# Peak current of the human-body discharge network: limits and scaling

## Circuit and conventions

The human-body network of electrostatic discharge is defined here as a capacitor $C$, a resistor $R$ and an inductor $L$ in series. The capacitor is charged to a voltage $V_0$, and at $t=0$ the loop is closed through a short circuit. The results on this page rest on four premises:

- $R$, $L$ and $C$ are lumped, constant and positive, and the loop contains no other element.
- The switch closes instantly and has no voltage across it afterwards.
- No current flows before the switch closes.
- $V_0>0$, and the current $I$ counts as positive when it discharges the capacitor. Reversing $V_0$ reverses the current and leaves all times unchanged.

Our reference setting is $C$ = 100 pF, $R$ = 1500 Ω and $L$ = 7.5 µH, charged to $V_0$ = 2 kV.

With $V$ the capacitor voltage and a dot for the time derivative, charge conservation and Kirchhoff's voltage law read

$$C\dot V=-I,\qquad L\dot I=V-RI. \tag{1}$$

Differentiating the second equation and inserting the first gives

$$L\ddot I+R\dot I+\frac{I}{C}=0,\qquad I(0)=0,\qquad \dot I(0)=\frac{V_0}{L}. \tag{2}$$

The peak current $I_p$ is the largest value of $I(t)$, and $t_p$ is the time at which it is reached.

## Dimensional analysis

The five quantities $I_p$, $V_0$, $R$, $L$ and $C$ are built from three independent units: volt, ampere and second. By the Buckingham theorem they form two independent dimensionless groups, so that

$$I_p=\frac{V_0}{R}\,F(\varepsilon),\qquad \varepsilon=\frac{L}{R^2C}. \tag{3}$$

The charging voltage is absent from $\varepsilon$. The peak is therefore proportional to $V_0$, and within the premises the voltage has no small or large regime and no crossover.

The elements define two time constants, a natural frequency and an impedance:

$$\tau_L=\frac LR,\qquad \tau_C=RC,\qquad \omega_0=\frac1{\sqrt{LC}},\qquad Z_0=\sqrt{\frac LC}.$$

In these terms $\varepsilon=\tau_L/\tau_C=(Z_0/R)^2$. We also use the damping ratio $\zeta$ and a second normalised peak $G$:

$$\zeta=\frac{R}{2Z_0}=\frac1{2\sqrt\varepsilon},\qquad G=\frac{I_pZ_0}{V_0}=\sqrt\varepsilon\,F.$$

With $u=t/\tau_L$ and $j=RI/V_0$, Eq. (2) becomes

$$\frac{d^2j}{du^2}+\frac{dj}{du}+\varepsilon j=0,$$

with $j=0$ and $dj/du=1$ at $u=0$. Networks with equal $\varepsilon$ thus share one scaled waveform. Two similarity rules follow. Replacing $(R,L,C)$ by $(kR,kL,C/k)$ divides the current by $k$ and preserves all times. Replacing them by $(R,kL,kC)$ stretches all times by $k$ and preserves the peak.

## The peak in closed form

### Real decay rates

A trial solution $e^{-st}$ in Eq. (2) gives $Ls^2-Rs+1/C=0$. For $\varepsilon<1/4$ the roots are real and distinct:

$$s_{1,2}=\frac{1\pm d}{2\tau_L},\qquad d=\sqrt{1-4\varepsilon},\qquad s_1>s_2>0.$$

They obey $s_1+s_2=R/L$ and $s_1s_2=\omega_0^2$. The initial conditions select

$$I(t)=\frac{V_0}{L(s_1-s_2)}\left(e^{-s_2t}-e^{-s_1t}\right). \tag{4}$$

This current is positive for $t>0$. Its derivative vanishes where $s_2e^{-s_2t}=s_1e^{-s_1t}$, which has the single solution

$$t_p=\frac{\ln(s_1/s_2)}{s_1-s_2}. \tag{5}$$

At that time the bracket in Eq. (4) equals $(1-s_2/s_1)e^{-s_2t_p}$. The difference $s_1-s_2$ cancels, leaving

$$\boxed{I_p=\frac{V_0}{Ls_1}\left(\frac{s_2}{s_1}\right)^{s_2/(s_1-s_2)}} \tag{6}$$

To bring this to the form of Eq. (3), put $\rho=s_2/s_1$ and use $R/L=s_1(1+\rho)$:

$$F=(1+\rho)\,\rho^{\rho/(1-\rho)},\qquad \varepsilon=\frac{\rho}{(1+\rho)^2}. \tag{7}$$

### One formula for every damping

For $\zeta>1$ write $\zeta=\cosh\theta$, so that $s_{1,2}=\omega_0e^{\pm\theta}$. Equations (5) and (6) become $\omega_0t_p=\theta/\sinh\theta$ and $G=e^{-\theta\coth\theta}$.

For $\zeta=1$ the solution of Eq. (2) is $I=(V_0/L)\,t\,e^{-\omega_0t}$, which gives $\omega_0t_p=1$ and $G=1/e$.

For $\zeta<1$ write $\zeta=\cos\varphi$ with $0<\varphi<\pi/2$. The current now oscillates:

$$I(t)=\frac{V_0}{Z_0\sin\varphi}\,e^{-\omega_0t\cos\varphi}\sin(\omega_0t\sin\varphi).$$

Its extrema lie at $\omega_0t\sin\varphi=\varphi+n\pi$ with $n=0,1,2,\dots$ They alternate in sign, and each has $e^{-\pi\cot\varphi}$ times the magnitude of the one before. The first is therefore the peak, with $\omega_0t_p=\varphi/\sin\varphi$ and $G=e^{-\varphi\cot\varphi}$.

Writing $T=\omega_0t_p$, the three cases combine into

$$G=e^{-\zeta T},\qquad F=2\zeta e^{-\zeta T},\qquad T(\zeta)=\int_0^\infty\frac{dx}{1+2\zeta x+x^2}. \tag{8}$$

To verify the integral for $\zeta>1$, factor the denominator as $(x+e^{\theta})(x+e^{-\theta})$ and use partial fractions. For $\zeta<1$, write it as $(x+\cos\varphi)^2+\sin^2\varphi$ and integrate to an arctangent. For $\zeta=1$ it is $(1+x)^2$. The integral is a smooth function of $\zeta\ge0$, so the peak and its time pass smoothly through critical damping.

## Bounds and scaling exponents

At the peak $\dot I=0$, and Eq. (1) gives $RI_p=V(t_p)$. The current has been positive up to that time and has removed a charge $Q_p>0$ from the capacitor. Hence

$$F=1-\frac{Q_p}{CV_0}<1. \tag{9}$$

**The peak lies below $V_0/R$ by the fraction of the charge that has left during the rise.** Since $\zeta T>0$, Eq. (8) supplies a second bound, $I_p<V_0/Z_0$.

The local power law of the peak is described by the exponent $\eta=-d\ln F/d\ln\varepsilon$. From Eq. (3),

$$\frac{\partial\ln I_p}{\partial\ln L}=-\eta,\qquad \frac{\partial\ln I_p}{\partial\ln C}=\eta,\qquad \frac{\partial\ln I_p}{\partial\ln R}=-(1-2\eta). \tag{10}$$

Let a prime denote $d/d\zeta$. Equation (8) and $\varepsilon=1/(4\zeta^2)$ give $2\eta=1-\zeta T-\zeta^2T'$. Differentiating either $\theta/\sinh\theta$ or $\varphi/\sin\varphi$ gives $(\zeta^2-1)T'=1-\zeta T$. Together these yield

$$\eta=-\frac{T'}{2}=\frac{\zeta T-1}{2(\zeta^2-1)}=\int_0^\infty\frac{x\,dx}{(1+2\zeta x+x^2)^2}. \tag{11}$$

The integrand is positive and decreases with $\zeta$. The exponent therefore falls monotonically from $1/2$ at $\zeta=0$, through $1/6$ at $\zeta=1$, to zero as $\zeta\to\infty$. By Eq. (10), raising $R$ or $L$ lowers the peak and raising $C$ increases it, whatever the damping.

## Small ε: the resistor sets the peak

This regime, $\varepsilon\ll1$, is reached with small $L$, large $C$ or large $R$. Throughout it we write $\Lambda=\ln(1/\varepsilon)$.

### Decay times

Expanding $d=1-2\varepsilon+O(\varepsilon^2)$ in the two rates gives

$$\frac1{s_1}=\tau_L\left[1+\varepsilon+O(\varepsilon^2)\right],\qquad \frac1{s_2}=\tau_C\left[1-\varepsilon+O(\varepsilon^2)\right].$$

The pulse rises on the scale $\tau_L$ and decays on the scale $\tau_C$. At fixed $t>0$, the limit $L\to0$ of Eq. (4) is $(V_0/R)e^{-t/\tau_C}$. That function starts at $V_0/R$, whereas $I(0)=0$ for every positive $L$, so the limits $L\to0$ and $t\to0$ do not commute.

The slow term of Eq. (4), extrapolated back to $t=0$, has the amplitude $V_0/(Rd)\approx(V_0/R)(1+2\varepsilon)$. This amplitude lies above $V_0/R$, while the peak lies below it.

### Peak current

Equation (7) gives $\ln\rho=-\Lambda+2\ln(1+\rho)$, and the rates give $\rho=(1-d)/(1+d)$. Substituting both into $\ln F$ separates the logarithm from the parts that have power series:

$$\ln F=\frac1d\ln\frac{2}{1+d}-\frac{\Lambda}{2}\left(\frac1d-1\right).$$

The series needed are $1/d=1+2\varepsilon+6\varepsilon^2+\dots$ and $\ln[2/(1+d)]=\varepsilon+\tfrac32\varepsilon^2+\dots$ They give

$$\ln F=-\varepsilon(\Lambda-1)-\varepsilon^2\left(3\Lambda-\tfrac72\right)+O(\varepsilon^3\Lambda),$$

and exponentiation gives

$$F=1-\varepsilon(\Lambda-1)+\varepsilon^2\left(\tfrac12\Lambda^2-4\Lambda+4\right)+O(\varepsilon^3\Lambda^3). \tag{12}$$

The ratio $(1-F)/\varepsilon$ grows without bound as $\varepsilon\to0$, so $F$ has no Taylor series about that point. Differentiating $\ln F$ gives the exponent $\eta=\varepsilon(\Lambda-2)+O(\varepsilon^2\Lambda)$.

### Time of the peak

Equation (5) reads $t_p=\tau_L\ln(1/\rho)/d$. The same series give

$$t_p=\tau_L\left[\Lambda+2\varepsilon(\Lambda-1)+O(\varepsilon^2\Lambda)\right]. \tag{13}$$

This explains the logarithm in Eq. (12). During the rise $j\approx1-e^{-u}$, and the rise lasts until $u\approx\Lambda$. The fraction of the charge removed in that time is

$$\frac{Q_p}{CV_0}\approx\varepsilon\int_0^\Lambda(1-e^{-u})\,du\approx\varepsilon(\Lambda-1),$$

which by Eq. (9) is the leading deficit of the peak.

### Rise time

We define the rise time $t_r$ as the interval between the first crossings of $I_p/10$ and $9I_p/10$. Expanding Eq. (4) at fixed $u$ gives

$$j=1-e^{-u}+\varepsilon\left[2(1-e^{-u})-u(1+e^{-u})\right]+O(\varepsilon^2).$$

For a fixed fraction $f<1$, set $j=fF$ and $u=u_0+\varepsilon u_1$. Matching orders with the help of Eq. (12) gives

$$u_0=-\ln(1-f),\qquad u_1=\frac{(2-f)u_0-f(\Lambda+1)}{1-f}.$$

The difference between $f=9/10$ and $f=1/10$ is, to first order,

$$t_r\approx\tau_L\left\{\ln9-\varepsilon\left[\tfrac{80}{9}(\Lambda+1)-11\ln10+\tfrac{19}{9}\ln\tfrac{10}{9}\right]\right\}. \tag{14}$$

The denominator $1-f$ in $u_1$ is the leading-order slope of $j$ at the crossing. At the upper crossing it turns a small shift in level into a shift in $u$ ten times as large.

## Large ε: the inductor and capacitor set the peak

This regime, $\zeta\ll1$, is reached with large $L$, small $C$ or small $R$. Here $\varphi=\pi/2-\zeta+O(\zeta^3)$ and $1/\sin\varphi=1+\zeta^2/2+O(\zeta^4)$, so

$$\omega_0t_p=\frac\pi2-\zeta+\frac\pi4\zeta^2+O(\zeta^3). \tag{15}$$

Inserting this into $G=e^{-\zeta T}$ gives

$$I_p=\frac{V_0}{Z_0}\left[1-\frac\pi2\zeta+\left(1+\frac{\pi^2}{8}\right)\zeta^2+O(\zeta^3)\right]. \tag{16}$$

The leading term satisfies $LI_p^2/2=CV_0^2/2$: the stored energy passes into the inductor in a quarter of a period. The first correction is linear in $R$ and contains no logarithm. Equations (11) and (15) give $\eta=1/2-\pi\zeta/4+O(\zeta^2)$.

As an example, keep the reference $L$, $C$ and $V_0$ and replace the resistor by an assumed 50 Ω, so that $\zeta$ = 0.0913. The first one, two and three terms of Eq. (16) give 7.30 A, 6.26 A and 6.39 A. The closed form gives 6.38 A, and the first reverse extremum has 75.0 % of that magnitude.

## Each parameter in turn

The table translates Eqs. (12), (13), (15) and (16) into limits of one element with the other two held fixed. The relative deficit is the fraction by which $I_p$ falls short of its leading form. It is $\varepsilon(\Lambda-1)$ for small $\varepsilon$ and $\pi R/(4Z_0)$ for large $\varepsilon$.

| Limit | Leading $I_p$ | Relative deficit scales as | $t_p$ |
|---|---|---|---|
| $L\to0$ | $V_0/R$, saturates | $L\Lambda$ | vanishes as $L\Lambda$ |
| $L\to\infty$ | $V_0/Z_0\propto L^{-1/2}$ | $L^{-1/2}$ | grows as $L^{1/2}$ |
| $C\to0$ | $V_0/Z_0\propto C^{1/2}$ | $C^{1/2}$ | vanishes as $C^{1/2}$ |
| $C\to\infty$ | $V_0/R$, saturates | $\Lambda/C$ | grows as $\Lambda$ |
| $R\to0$ | $V_0/Z_0$, saturates | $R$ | tends to $\pi/(2\omega_0)$ |
| $R\to\infty$ | $V_0/R\propto R^{-1}$ | $\Lambda/R^2$ | vanishes as $\Lambda/R$ |

## Where the crossovers lie

**Onset of ringing, $\varepsilon=1/4$.** For larger $\varepsilon$ the current changes sign. Put $\zeta=1+\delta$. The integrals in Eqs. (8) and (11) give $T=1$ and $T'=-1/3$ at $\delta=0$, so on both sides of this point

$$\omega_0t_p=1-\frac\delta3+O(\delta^2),\qquad F=\frac2e\left[1+\frac\delta3+O(\delta^2)\right].$$

Since $F$ decreases with $\varepsilon$, every network with distinct real rates satisfies $2/e<F<1$.

**Midpoint of the exponents, $\eta=1/4$.** Here the three exponents of Eq. (10) are halfway between their limits. By the monotonicity of Eq. (11) there is one such point, and numerical solution places it at $\zeta$ = 0.551.

**Crossing of the asymptotes, $\varepsilon=1$.** The bounds $V_0/R$ and $V_0/Z_0$ coincide at $R=Z_0$. There $\varphi=\pi/3$ and $F=G=e^{-\pi/(3\sqrt3)}$. For $\varepsilon<1$ the ratio of the peak to the smaller bound is $F$, which decreases with $\varepsilon$. For $\varepsilon>1$ it is $G$, which increases because $d\ln G/d\ln\varepsilon=1/2-\eta>0$. The ratio thus has its minimum at the crossing, and for every positive $R$, $L$ and $C$

$$e^{-\pi/(3\sqrt3)}\le\frac{I_p}{\min(V_0/R,\;V_0/Z_0)}<1. \tag{17}$$

The smaller bound overestimates the peak by a factor of at most 1.83.

The peak leaves the plateau $V_0/R$, passes smoothly through the onset of ringing and approaches the falling line $V_0/Z_0$, with the widest gap to the smaller bound at the corner $\varepsilon=1$. The plot shows Eq. (8) and that bound in units of $V_0/R$ against $\varepsilon$ on logarithmic axes, so it holds for every $R$, $L$, $C$ and $V_0$. The reference network, marked at $\varepsilon$ = 0.0333, sits near the end of the plateau with $F$ = 0.915.

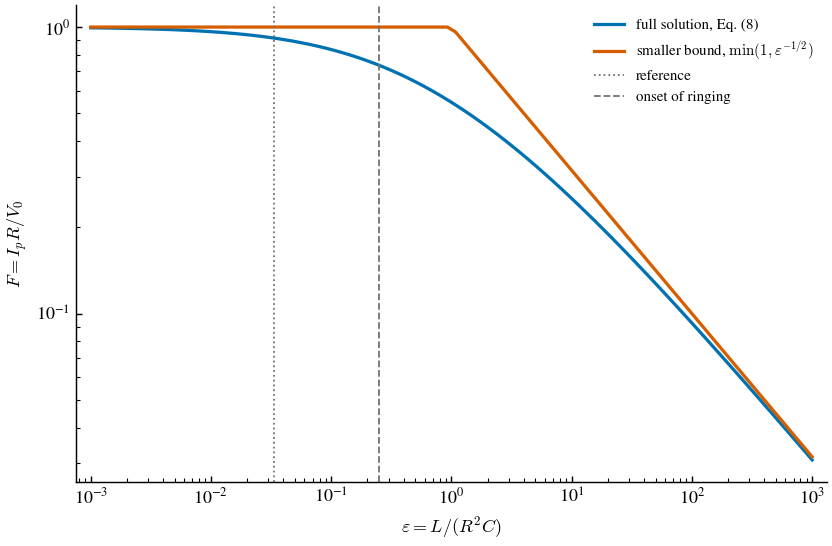

The next table lists these three points and two tolerance thresholds obtained by solving Eq. (7) numerically. Each entry for $L$, $C$ or $R$ is the value that reaches the point when the other two elements keep their reference values.

| Point | $\varepsilon$ | $F$ | $L$ (µH) | $C$ (pF) | $R$ (Ω) |
|---|---|---|---|---|---|
| Peak 1 % below $V_0/R$ | 0.00190 | 0.990 | 0.427 | 1760 | 6290 |
| Peak 10 % below $V_0/R$ | 0.0432 | 0.900 | 9.71 | 77.2 | 1320 |
| Onset of ringing | $1/4$ | 0.736 | 56.2 | 13.3 | 548 |
| Midpoint of exponents | 0.824 | 0.574 | 185 | 4.05 | 302 |
| Asymptotes cross | $1$ | 0.546 | 225 | 3.33 | 274 |

## Numbers for the reference setting

The reference network has $\tau_L$ = 5 ns, $\tau_C$ = 150 ns and $Z_0$ = 274 Ω. Its dimensionless parameters are $\varepsilon$ = 0.0333, $\zeta$ = 2.74 and $\Lambda$ = 3.40. It lies between the two tolerance thresholds and has real decay rates. Reaching the onset of ringing takes an inductance 7.50 times as large.

In the last column below, the rise time comes from solving Eq. (4) numerically for the two crossings. The other entries come from the closed forms.

| Quantity | Leading order | With first correction | Full solution |
|---|---|---|---|
| $1/s_1$ (ns) | 5 | 5.17 | 5.18 |
| $1/s_2$ (ns) | 150.0 | 145.0 | 144.8 |
| $I_p$ (A) | 1.333 | 1.227 | 1.221 |
| $t_p$ (ns) | 17.0 | 17.8 | 17.9 |
| $t_r$ (ns) | 11.0 | 8.65 | 8.64 |

The peak is 91.5 % of $V_0/R$, so 8.46 % of the charge has left by the time it is reached. Keeping the second-order term of Eq. (12) gives 1.221 A. The extrapolated amplitude of the tail is 1.43 A.

The rise time falls 21.4 % below its leading form $\tau_L\ln9$, which is more than twice the relative deficit of the peak. With their first corrections, both the peak and the rise time are within one percent of the full solution.

Equation (11) gives $\eta$ = 0.0607. Near the reference setting, the peak therefore varies with the power −0.879 of $R$, the power −0.0607 of $L$ and the power 0.0607 of $C$. A small relative change in the resistance moves it 14.5 times as much as the same relative change in either of the other elements.

## Slope, charge and energy

Equation (2) implies

$$\frac{d}{dt}\left(L\dot I^2+\frac{I^2}{C}\right)=-2R\dot I^2\le0.$$

The bracket starts at $V_0^2/L$, so $|\dot I|\le V_0/L$, with equality at $t=0$. The steepest slope is independent of $R$ and $C$, and in the reference setting it is 0.267 A/ns. As $L\to0$ it diverges while the peak saturates.

Equation (1) gives the energy balance $d(CV^2/2+LI^2/2)/dt=-RI^2$. Both $V$ and $I$ decay to zero, so integrating this balance and $C\dot V=-I$ over the pulse gives

$$\int_0^\infty I\,dt=CV_0,\qquad \int_0^\infty I^2\,dt=\frac{CV_0^2}{2R}. \tag{18}$$

Neither integral depends on $L$. The reference pulse carries 200 nC and dissipates 200 µJ.

Finally, replace the short by a metal line modelled as a constant resistance $R_d$. All the formulas hold with $R+R_d$ in place of $R$. For $R_d\ll R$, Eq. (10) predicts a relative drop in the peak of $(1-2\eta)R_d/R$. For an assumed $R_d$ = 10 Ω this is 0.586 %, against 0.582 % from the closed form.

By Eq. (18) the model line absorbs the energy

$$W_d=\frac{CV_0^2}{2}\,\frac{R_d}{R+R_d},$$

which is 1.32 µJ, at a peak power $R_dI_p^2$ of 14.7 W. Raising the inductance lowers this peak power with the local exponent $-2\eta$, evaluated at the total resistance, and leaves the absorbed energy unchanged.